# Laguerre functions in a one-centre expansion of H₂⁺

## Problem

One electron moves nonrelativistically in the field of two protons clamped at $z=\pm a$, with $a=1\,a_0$. The Bohr radius $a_0$ = 0.05292 nm and the hartree $E_h$ = 27.21 eV satisfy $\hbar^2/m_e=E_ha_0^2$ and $e^2/(4\pi\varepsilon_0)=E_ha_0$. With $r_A$ and $r_B$ the distances to the protons, the electronic Hamiltonian is

$$\hat H=-\frac{E_ha_0^2}{2}\nabla^2+V,\qquad V=-E_ha_0\left(\frac1{r_A}+\frac1{r_B}\right).$$

Expand the wave function about the midpoint in products $R_{nl}(r)Y_{l0}(\theta)$, where $Y_{l0}=\sqrt{(2l+1)/4\pi}\,P_l(\cos\theta)$. The radial factors are the Laguerre (Shull–Löwdin) functions

$$R_{nl}(r)=(2\zeta_l)^{3/2}\sqrt{\frac{(n-l-1)!}{(n+l+1)!}}\;x^l\,L_{n-l-1}^{2l+2}(x)\,e^{-x/2},\qquad x=2\zeta_l r.$$

Here $n\ge l+1$, and the exponent $\zeta_l>0$ is an inverse length shared by all functions of one $l$. The polynomial convention is

$$L_k^\alpha(x)=\sum_{j=0}^k(-1)^j\binom{k+\alpha}{k-j}\frac{x^j}{j!}.$$

1. Show that, at fixed $l$, the $R_{nl}$ are orthonormal and complete with weight $r^2$, and that they span the same spaces as Slater functions of exponent $\zeta_l$.
2. Derive their mean radius and that of hydrogenic functions of nuclear charge $Z$.
3. Take the basis 1s, 2s, 3s, 3d. Fix the exponents by giving the first function of each $l$ an assumed mean radius $\rho=1.5\,a_0$. Compare the radii with the hydrogenic ones for $Z=1$.
4. Find an upper bound to the ground-state energy and decide whether the ion is bound. Compare the three Laguerre s functions with the hydrogenic 1s, 2s and 3s as a basis.

## Solution

### Step 1. Orthonormality

For integer $\alpha\ge0$, the Laguerre polynomials are complete on $0<x<\infty$ with weight $x^\alpha e^{-x}$ and obey

$$\int_0^\infty x^\alpha e^{-x}L_k^\alpha L_{k'}^\alpha\,dx=h_k\delta_{kk'},\qquad h_k=\frac{(k+\alpha)!}{k!}.\tag{1}$$

> **Predict.** Count the powers of $x$ in $R_{nl}R_{n'l}\,r^2dr$. Which upper index $\alpha$ makes the functions orthogonal?

The two factors $x^l$ and the volume element $r^2dr=x^2dx/(2\zeta_l)^3$ give $x^{2l+2}$, so $\alpha=2l+2$. With $k=n-l-1$ we have $h_k=(n+l+1)!/(n-l-1)!$, and the square root in $R_{nl}$ is $h_k^{-1/2}$. The factors $(2\zeta_l)^{3/2}$, each of dimension length$^{-3/2}$, cancel the scale of the volume element:

$$\int_0^\infty R_{nl}R_{n'l}\,r^2dr=\frac{h_k\delta_{kk'}}{\sqrt{h_kh_{k'}}}=\delta_{nn'}.$$

Basis functions of different $l$ are orthogonal through their spherical harmonics, so each $l$ may have its own exponent.

### Step 2. Span and completeness

> **Predict.** Can the first $N$ Laguerre functions represent anything that the Slater functions $r^{n-1}e^{-\zeta_lr}$, $n=l+1,\dots,l+N$, cannot?

They cannot. Since $L_k^\alpha$ has degree $k$, the function $R_{nl}$ combines $r^le^{-\zeta_lr},\dots,r^{n-1}e^{-\zeta_lr}$ with a nonzero last coefficient. The transformation is triangular with nonzero diagonal, hence invertible. Both sets span the same space and give the same variational energies.

For completeness, write any square-integrable radial function as $g=x^le^{-x/2}p(x)$. Then

$$\int_0^\infty|g|^2r^2dr=\frac1{(2\zeta_l)^3}\int_0^\infty x^{2l+2}e^{-x}|p|^2dx.$$

Thus $p$ lies in the space in which the $L_k^{2l+2}$ are complete. Its expansion is an expansion of $g$ in the $R_{nl}$, convergent in norm for every $\zeta_l>0$.

### Step 3. Mean radii

Use the three-term recurrence, with $L_{-1}^\alpha=0$:

$$xL_k^\alpha=-(k+1)L_{k+1}^\alpha+(2k+\alpha+1)L_k^\alpha-(k+\alpha)L_{k-1}^\alpha.\tag{2}$$

> **Predict.** Which term survives in $\langle x\rangle$, and does the result contain $l$?

By (1), the middle term survives. It gives $\langle x\rangle=2(n-l-1)+(2l+2)+1=2n+1$, in which $l$ has cancelled. Therefore

$$\boxed{\langle r\rangle_{nl}=\frac{2n+1}{2\zeta_l}}\tag{3}$$

A hydrogenic radial function is proportional to $y^lL_k^{2l+1}(y)e^{-y/2}$, with $y=2Zr/(na_0)$ and the same $k$. Now $\alpha=2l+1$, so the norm integral carries one power of $y$ beyond the weight in (1). By (2) it equals $(2k+\alpha+1)h_k=2nh_k$.

The integral for the mean of $y$ carries two extra powers. Squaring (2) and applying (1) gives

$$(k+1)^2h_{k+1}+4n^2h_k+(k+\alpha)^2h_{k-1}=h_k\left[(n-l)(n+l+1)+4n^2+(n-l-1)(n+l)\right],$$

where the last term is absent for $k=0$. The bracket equals $6n^2-2l(l+1)$. Dividing by the norm integral and multiplying by the length $na_0/(2Z)$ yields

$$\langle r\rangle_{nl}^{\rm H}=\frac{3n^2-l(l+1)}{2Z}\,a_0.\tag{4}$$

At fixed $l$ the Laguerre radius grows linearly with $n$. The hydrogenic radius grows quadratically, because its length scale supplies a second factor of $n$.

### Step 4. Exponents

> **Predict.** For equal mean radii, must the 3d exponent be larger or smaller than the 1s exponent?

It must be larger. Setting $n=l+1$ in (3) gives $\zeta_l=(2l+3)/(2\rho)$, so $\zeta_0=1.00\,a_0^{-1}$ and $\zeta_2=2.33\,a_0^{-1}$. Equations (3) and (4) then give:

| Function | Laguerre $\langle r\rangle/a_0$ | Hydrogenic $\langle r\rangle/a_0$ |
|---|---|---|
| 1s | 1.5 | 1.5 |
| 2s | 2.5 | 6.0 |
| 3s | 3.5 | 13.5 |
| 3d | 1.5 | 10.5 |

The two 1s functions coincide, since $\zeta_0=Z/a_0$. Each of the other three Laguerre functions is more compact than its hydrogenic partner.

### Step 5. The Hamiltonian matrix

> **Predict.** Would a p function couple to the s functions?

Expand both Coulomb terms in Legendre polynomials, with $r_<=\min(r,a)$ and $r_>=\max(r,a)$. The protons lie in opposite directions and $P_\lambda(-u)=(-1)^\lambda P_\lambda(u)$, so the odd orders cancel:

$$V=-2E_ha_0\sum_{\lambda\ \rm even}\frac{r_<^\lambda}{r_>^{\lambda+1}}P_\lambda(\cos\theta).$$

An s–p coupling would need $\lambda=1$, so it vanishes.

Define $c^\lambda_{ll'}=\int Y_{l0}P_\lambda Y_{l'0}\,d\Omega$. For our basis the nonzero values are

$$c^0_{00}=c^0_{22}=1,\qquad c^2_{02}=c^2_{20}=\frac1{\sqrt5},\qquad c^2_{22}=c^4_{22}=\frac27.$$

Integrate the kinetic term by parts; the boundary term vanishes at both ends. This gives

$$\begin{aligned}H_{nl,n'l'}={}&\delta_{ll'}\frac{E_ha_0^2}{2}\int_0^\infty\left[r^2\frac{dR_{nl}}{dr}\frac{dR_{n'l}}{dr}+l(l+1)R_{nl}R_{n'l}\right]dr\\&-2E_ha_0\sum_{\lambda\ \rm even}c^\lambda_{ll'}\int_0^\infty R_{nl}R_{n'l'}\frac{r_<^\lambda}{r_>^{\lambda+1}}\,r^2dr.\end{aligned}\tag{5}$$

The first integral has dimension length$^{-2}$ and the second length$^{-1}$, so both terms are energies.

For $R_{10}=2\zeta_0^{3/2}e^{-\zeta_0r}$ the first integral is $\zeta_0^2$. Split the second at $r=a$:

$$4\zeta_0^3\left[\frac1a\int_0^ar^2e^{-2\zeta_0r}dr+\int_a^\infty re^{-2\zeta_0r}dr\right]=\frac{1-(1+\zeta_0a)e^{-2\zeta_0a}}{a}.$$

Hence

$$H_{10,10}=E_h\left[\frac{(\zeta_0a_0)^2}{2}-\frac{2a_0}{a}\left(1-(1+\zeta_0a)e^{-2\zeta_0a}\right)\right]=-0.9587\,E_h.$$

Evaluating the other elements of (5) with the same split gives, in the order 1s, 2s, 3s, 3d,

$$\mathbf H=\begin{pmatrix}
-0.9587 & 0.1085 & 0.2977 & -0.3262 \\
0.1085 & 0.0689 & 0.7319 & -0.1267 \\
0.2977 & 0.7319 & 0.9160 & 0.0383 \\
-0.3262 & -0.1267 & 0.0383 & 0.9222
\end{pmatrix}E_h.$$

### Step 6. Energies

By Step 1 the overlap matrix is the identity. The Rayleigh–Ritz principle then makes the lowest eigenvalue $E$ of each leading block an upper bound to the electronic ground-state energy. Adding the proton repulsion gives $U=E+E_ha_0/(2a)$.

> **Predict.** Starting from the common 1s function, which pair lowers the energy more: the Laguerre 2s and 3s, or the hydrogenic 2s and 3s?

To decide, also evaluate (5) with normalised hydrogenic functions and diagonalise.

| Basis | $E/E_h$ | $U/E_h$ |
|---|---|---|
| 1s | -0.9587 | -0.4587 |
| Laguerre 1s, 2s | -0.9700 | -0.4700 |
| Laguerre 1s, 2s, 3s | -1.0048 | -0.5048 |
| Laguerre 1s, 2s, 3s, 3d | -1.0599 | -0.5599 |
| Hydrogenic 1s, 2s, 3s | -0.9597 | -0.4597 |

The compact Laguerre pair gains more: 0.0462 $E_h$ against 0.0010 $E_h$. The Slater functions $e^{-\zeta_0r}$, $re^{-\zeta_0r}$ and $r^2e^{-\zeta_0r}$, treated with their nondiagonal overlap matrix, give $E=-1.0048\,E_h$. This equals the Laguerre value, as Step 2 requires. The 3d function, which couples to the s functions through the $\lambda=2$ term of $V$, gains a further 0.0551 $E_h$.

> **Predict.** With what energy must $U$ be compared to prove binding?

A ground-state hydrogen atom and a distant proton, with both nuclei clamped, have energy $-E_h/2$. The 1s function alone gives a value above this threshold and leaves the question open. The four-function value, $U=-0.5599\,E_h$, lies below it. Since $U$ is an upper bound, H₂⁺ with clamped nuclei is bound, with a well depth of at least

$$-\tfrac12E_h-U=0.0599\,E_h=1.63\ \text{eV}.$$

The 1s curve stays above the threshold $-E_h/2$ at every separation shown, the three Laguerre s functions dip only slightly below it, and the 3d function deepens the well markedly. Each curve is the upper bound $U$ as a function of $a$, with the exponents held fixed by $\rho=1.5\,a_0$. The vertical line marks $a=1\,a_0$, where the tabulated energies were evaluated.

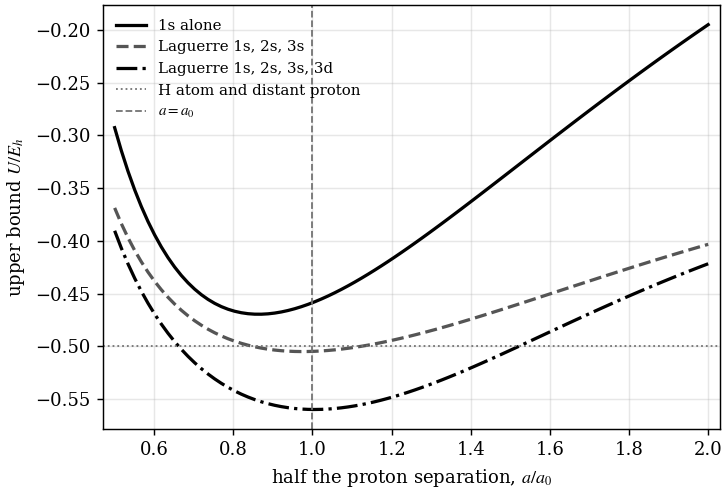

